# Stress in a tall, narrow coherent fin: from biaxial to uniaxial

A coherent layer on a (001) buffer is stressed equally along both in-plane axes. Cut into a tall, narrow fin along [100], it loses the stress across its width but keeps the strain along its length. In that limit the longitudinal stress is the fraction $C_{11}/(C_{11}+C_{12})$ of the biaxial value, and the elastic energy density is half that fraction of the biaxial energy density. Both results are derived below, together with a bound on the distance of a fin of finite height from the limit.

## Premises and conventions

- **Axes.** $x\parallel[100]$ runs along the fin, $y\parallel[010]$ across its width $w$, and $z\parallel[001]$ up its height $h$. The base is at $z=0$ and the sidewalls are at $y=\pm w/2$.
- **Material.** The fin is a homogeneous cubic crystal with linear elasticity and small strains. Its stiffness constants satisfy the stability conditions $C_{11}-C_{12}>0$, $C_{11}+2C_{12}>0$ and $C_{44}>0$. Adding the first two in suitable multiples gives $3C_{11}=2(C_{11}-C_{12})+(C_{11}+2C_{12})>0$ and $3(C_{11}+C_{12})=(C_{11}-C_{12})+2(C_{11}+2C_{12})>0$.
- **Strain.** Strains are measured from the stress-free lattice of the fin material. With lattice parameters $a_b$ of the buffer and $a_f$ of the free fin material, coherence imposes $e=(a_b-a_f)/a_f$. Tension is positive, for strain and stress alike. Shear is the engineering shear $\gamma_{yz}=\partial_z u_y+\partial_y u_z$.
- **Length.** The fin is long and uniform along $x$, and its ends are left out of the analysis. The longitudinal displacement is $u_x=e\,x$, while $u_y$ and $u_z$ depend on $y$ and $z$ alone. Hence $e_{xx}=e$ everywhere and $\gamma_{xy}=\gamma_{xz}=0$.
- **Surfaces.** The top and the sidewalls carry no traction. The base is coherent with the buffer.

"Fully relaxed across the width" means $\sigma_{yy}=0$. It does not mean $e_{yy}=0$, as the solution below shows.

## Hooke's law and energy density

For these axes and strains,

$$
\begin{aligned}
\sigma_{xx}&=C_{11}e_{xx}+C_{12}(e_{yy}+e_{zz}),\\
\sigma_{yy}&=C_{11}e_{yy}+C_{12}(e_{xx}+e_{zz}),\\
\sigma_{zz}&=C_{11}e_{zz}+C_{12}(e_{xx}+e_{yy}),\\
\sigma_{yz}&=C_{44}\gamma_{yz}.
\end{aligned}
$$

The energy per unit volume is quadratic in the strains, so it equals half the sum of each stress times its strain:

$$
U=\tfrac12\left(\sigma_{xx}e_{xx}+\sigma_{yy}e_{yy}+\sigma_{zz}e_{zz}+\sigma_{yz}\gamma_{yz}\right).
$$

## Step 1: the biaxial layer

Before patterning, the layer has $e_{xx}=e_{yy}=e$, no shear, and a free top, so $\sigma_{zz}=0$. The third line of Hooke's law gives

$$
C_{11}e_{zz}+2C_{12}e=0
\quad\Rightarrow\quad
e_{zz}=-\frac{2C_{12}}{C_{11}}\,e .
$$

Inserting this in the first line,

$$
\sigma_{\mathrm{bi}}
=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e
=\frac{C_{11}^2+C_{11}C_{12}-2C_{12}^2}{C_{11}}\,e .
$$

The numerator factorises:

$$
\sigma_{\mathrm{bi}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}\,e .
$$

By the symmetry between $x$ and $y$, $\sigma_{yy}$ has the same value. Two equal stresses therefore contribute to the energy, and the vertical term vanishes because $\sigma_{zz}=0$:

$$
U_{\mathrm{bi}}=\tfrac12(\sigma_{\mathrm{bi}}e+\sigma_{\mathrm{bi}}e)=\sigma_{\mathrm{bi}}\,e .
$$

## Step 2: the fin relaxed across its width

Now $e_{xx}=e$ is kept, while $\sigma_{yy}=\sigma_{zz}=0$ and $\gamma_{yz}=0$. The two stress conditions are

$$
C_{12}e+C_{11}e_{yy}+C_{12}e_{zz}=0,\qquad
C_{12}e+C_{12}e_{yy}+C_{11}e_{zz}=0 .
$$

Their difference is $(C_{11}-C_{12})(e_{yy}-e_{zz})=0$. Since $C_{11}>C_{12}$, the two transverse strains are equal, and either condition then gives

$$
e_{yy}=e_{zz}=-\nu e,\qquad \nu=\frac{C_{12}}{C_{11}+C_{12}} .
$$

The longitudinal stress follows from the first line of Hooke's law:

$$
\sigma_{\mathrm{uni}}
=\left(C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}\right)e
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}\,e .
$$

One stress is left to contribute to the energy:

$$
U_{\mathrm{uni}}=\tfrac12\sigma_{\mathrm{uni}}\,e .
$$

## Step 3: the two ratios

For $e\neq0$ the numerators of the two stresses are identical and cancel:

$$
\boxed{\frac{\sigma_{\mathrm{uni}}}{\sigma_{\mathrm{bi}}}=\frac{C_{11}}{C_{11}+C_{12}}}
$$

The energy ratio carries the further factor $\tfrac12$, because one stressed axis remains where there were two:

$$
\boxed{\frac{U_{\mathrm{uni}}}{U_{\mathrm{bi}}}
=\frac{\tfrac12\sigma_{\mathrm{uni}}e}{\sigma_{\mathrm{bi}}e}
=\frac12\,\frac{C_{11}}{C_{11}+C_{12}}}
$$

Neither ratio depends on the size or the sign of $e$.

**Check by the work of relaxation.** Start from the biaxial state and let $\sigma_{yy}$ fall to zero slowly, with $e_{xx}$ fixed and $\sigma_{zz}=0$ throughout. The width strain changes from $e$ to $-\nu e$, a change of magnitude $(1+\nu)|e|$. The response is linear, so the mean stress along the path is $\sigma_{\mathrm{bi}}/2$. No work is done along $x$, where the strain is fixed, or along $z$, where the stress is zero. The energy released per unit volume is therefore $\tfrac12\sigma_{\mathrm{bi}}(1+\nu)e$. From the results above,

$$
U_{\mathrm{bi}}-U_{\mathrm{uni}}
=\sigma_{\mathrm{bi}}e\left[1-\frac{C_{11}}{2(C_{11}+C_{12})}\right]
=\tfrac12\sigma_{\mathrm{bi}}e\,\frac{C_{11}+2C_{12}}{C_{11}+C_{12}} ,
$$

and the last fraction is $1+\nu$. The two routes agree.

## Step 4: why a tall, narrow fin reaches this limit

The uniaxial state satisfies the conditions on the sidewalls and the top, but not at the base, where coherence demands $e_{yy}=e$. It remains to show that the influence of the base on the fin average vanishes as $h/w\to\infty$.

**Energy above the uniaxial state.** Write the actual strains in the fin as

$$
e_{yy}=-\nu e+a,\qquad e_{zz}=-\nu e+b,\qquad \gamma_{yz}=\gamma .
$$

Expand $U$ about the uniaxial state. The terms linear in $a$, $b$ and $\gamma$ are multiplied by the uniaxial values of $\sigma_{yy}$, $\sigma_{zz}$ and $\sigma_{yz}$, which are zero. There is no deviation in $e_{xx}$. Hence

$$
U=U_{\mathrm{uni}}+Q,\qquad
Q=\tfrac12C_{11}(a^2+b^2)+C_{12}ab+\tfrac12C_{44}\gamma^2 .
$$

Regrouping the first two terms,

$$
Q=\tfrac14(C_{11}+C_{12})(a+b)^2+\tfrac14(C_{11}-C_{12})(a-b)^2+\tfrac12C_{44}\gamma^2\ \ge 0 .
$$

So $U_{\mathrm{uni}}$ is the lowest energy density possible at fixed $e_{xx}=e$.

**Minimum principle.** Force balance along $x$ holds identically, because $\sigma_{xx}$ does not vary with $x$ and $\sigma_{xy}=\sigma_{xz}=0$. For the remaining displacements $u_y$ and $u_z$, the theorem of minimum potential energy applies: with free surfaces and no body forces, the equilibrium field has the lowest elastic energy of all continuous fields that meet the base condition. Any such trial field gives an upper bound. Take first a rigid buffer, which imposes $u_y=e\,y$ and $u_z=0$ at $z=0$.

**Trial field.** Let the width strain pass from its coherent value to its relaxed value over a height $\lambda\le h$:

$$
u_y=e\,y\left[(1+\nu)g(z)-\nu\right],\qquad u_z=-\nu e\,z,
$$

with $g=1-z/\lambda$ for $0\le z\le\lambda$ and $g=0$ above. This field is continuous and meets the base condition, since $g(0)=1$. Its deviations for $z<\lambda$ are

$$
a=(1+\nu)e\,g,\qquad b=0,\qquad \gamma=-(1+\nu)e\,\frac{y}{\lambda},
$$

and they vanish for $z>\lambda$. The integrals needed are

$$
\int_0^\lambda g^2\,dz=\frac{\lambda}{3},\qquad
\int_{-w/2}^{w/2}y^2\,dy=\frac{w^3}{12}.
$$

Integrating $Q$ over the cross-section and dividing by its area $wh$ gives a bound on the average $\bar Q$ in the actual fin:

$$
0\le\bar Q\le(1+\nu)^2e^2\,\frac1h\left(\frac{C_{11}\lambda}{6}+\frac{C_{44}w^2}{24\lambda}\right).
$$

Setting the derivative of the bracket with respect to $\lambda$ to zero gives $\lambda=\tfrac12w\sqrt{C_{44}/C_{11}}$. This is a minimum, because the bracket grows without limit for small and for large $\lambda$ and has one stationary point. At this $\lambda$ both terms are equal, and

$$
\bar Q\le Q_{\max}=\frac{(1+\nu)^2e^2}{6}\sqrt{C_{11}C_{44}}\;\frac{w}{h},
\qquad h\ge\tfrac12w\sqrt{C_{44}/C_{11}} .
$$

**Elastic buffer.** The bound survives if the buffer can deform, provided it is stress-free before it is loaded by the fin and keeps its length along $x$. The trial field with an undeformed buffer is still admissible, so the total energy of fin and buffer obeys the same upper bound. The buffer's share is not negative, so the fin's share obeys the bound too.

**Convergence of the stress.** As $h/w\to\infty$, $\bar Q\to0$. Since $Q$ is a positive-definite quadratic form, the mean squares of $a$, $b$ and $\gamma$ also tend to zero. The average energy density tends to $U_{\mathrm{uni}}$, and the average stress tends to the uniaxial state.

The longitudinal stress deviates locally by $\delta\sigma_{xx}=C_{12}(a+b)$. The regrouped form of $Q$ gives $(a+b)^2\le4Q/(C_{11}+C_{12})$, so the root-mean-square deviation satisfies

$$
\sqrt{\overline{(\delta\sigma_{xx})^2}}\le
\Delta=2|C_{12}|\sqrt{\frac{Q_{\max}}{C_{11}+C_{12}}} .
$$

By the Cauchy–Schwarz inequality the magnitude of the mean deviation is no larger than the root-mean-square deviation. The average longitudinal stress therefore lies within $\Delta$ of $\sigma_{\mathrm{uni}}$.

## Illustration: a germanium–tin fin on a germanium buffer

Consider a [100] fin of germanium–tin with an atomic tin fraction $x_{\mathrm{Sn}}=$ 0.08, width 10 nm and height 100 nm, on a (001) Ge buffer.

**Inputs.** The model assumes that the alloy has the stiffness constants of Ge. The compiled values listed by M. Råsander (2015) are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa. The model also assumes a linear rule for the lattice parameter, $a_f=a_b(1+\kappa x_{\mathrm{Sn}})$, with an assumed coefficient $\kappa=$ 0.15. The buffer has the lattice parameter of unstrained Ge. Then

$$
e=\frac{a_b}{a_f}-1=-\frac{\kappa x_{\mathrm{Sn}}}{1+\kappa x_{\mathrm{Sn}}},
$$

which gives $e=$ −1.19 %. The negative sign means compression.

**Limiting states.** The formulas of Steps 1 and 2 give:

| Quantity | Biaxial layer | Uniaxial limit | Ratio |
|---|---|---|---|
| Longitudinal stress (GPa) | −1.68 | −1.22 | 0.729 |
| Transverse stress $\sigma_{yy}$ (GPa) | −1.68 | 0 | 0 |
| Width strain $e_{yy}$ (%) | −1.19 | 0.322 | −0.271 |
| Energy density (J/cm³) | 19.9 | 7.24 | 0.364 |

The width strain changes sign: the layer is compressed across the future fin, whereas the relaxed fin is expanded there by the Poisson effect of its longitudinal compression.

**Finite height.** The optimum transition height in the trial field is 3.60 nm, which is below the fin height, so the bound of Step 4 applies. The average energy density exceeds the uniaxial value by at most 0.352 J/cm³, or 4.86 % of it. The average longitudinal stress lies within $\Delta=$ 0.135 GPa of the uniaxial value −1.22 GPa. These numbers belong to the model with its assumed stiffness and lattice rule.

Step 4 confines the average longitudinal stress to the range between the two curves, plotted against the fin height $h$ at the fixed width $w=$ 10 nm and strain $e=$ −1.19 %, with the stiffness constants given above. The range narrows around the uniaxial value as the fin becomes taller, quickly at first and then slowly, since $\Delta\propto h^{-1/2}$. The biaxial value lies outside it at all heights shown.

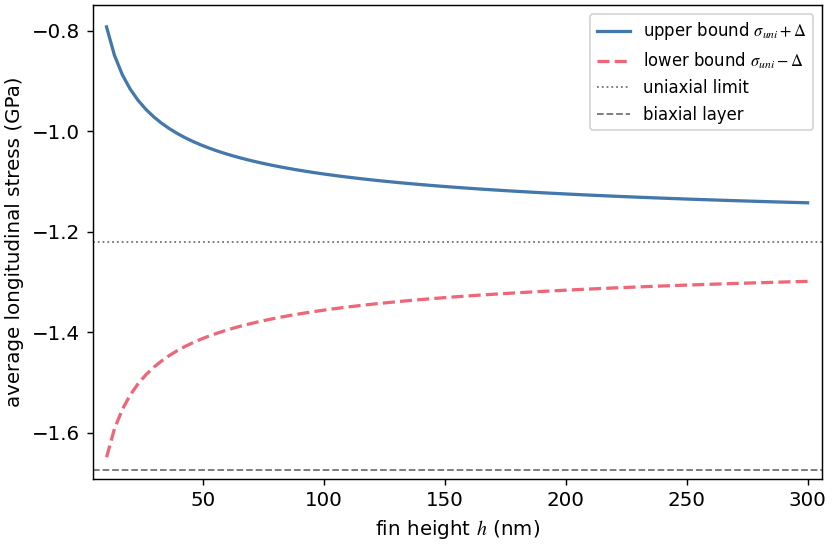

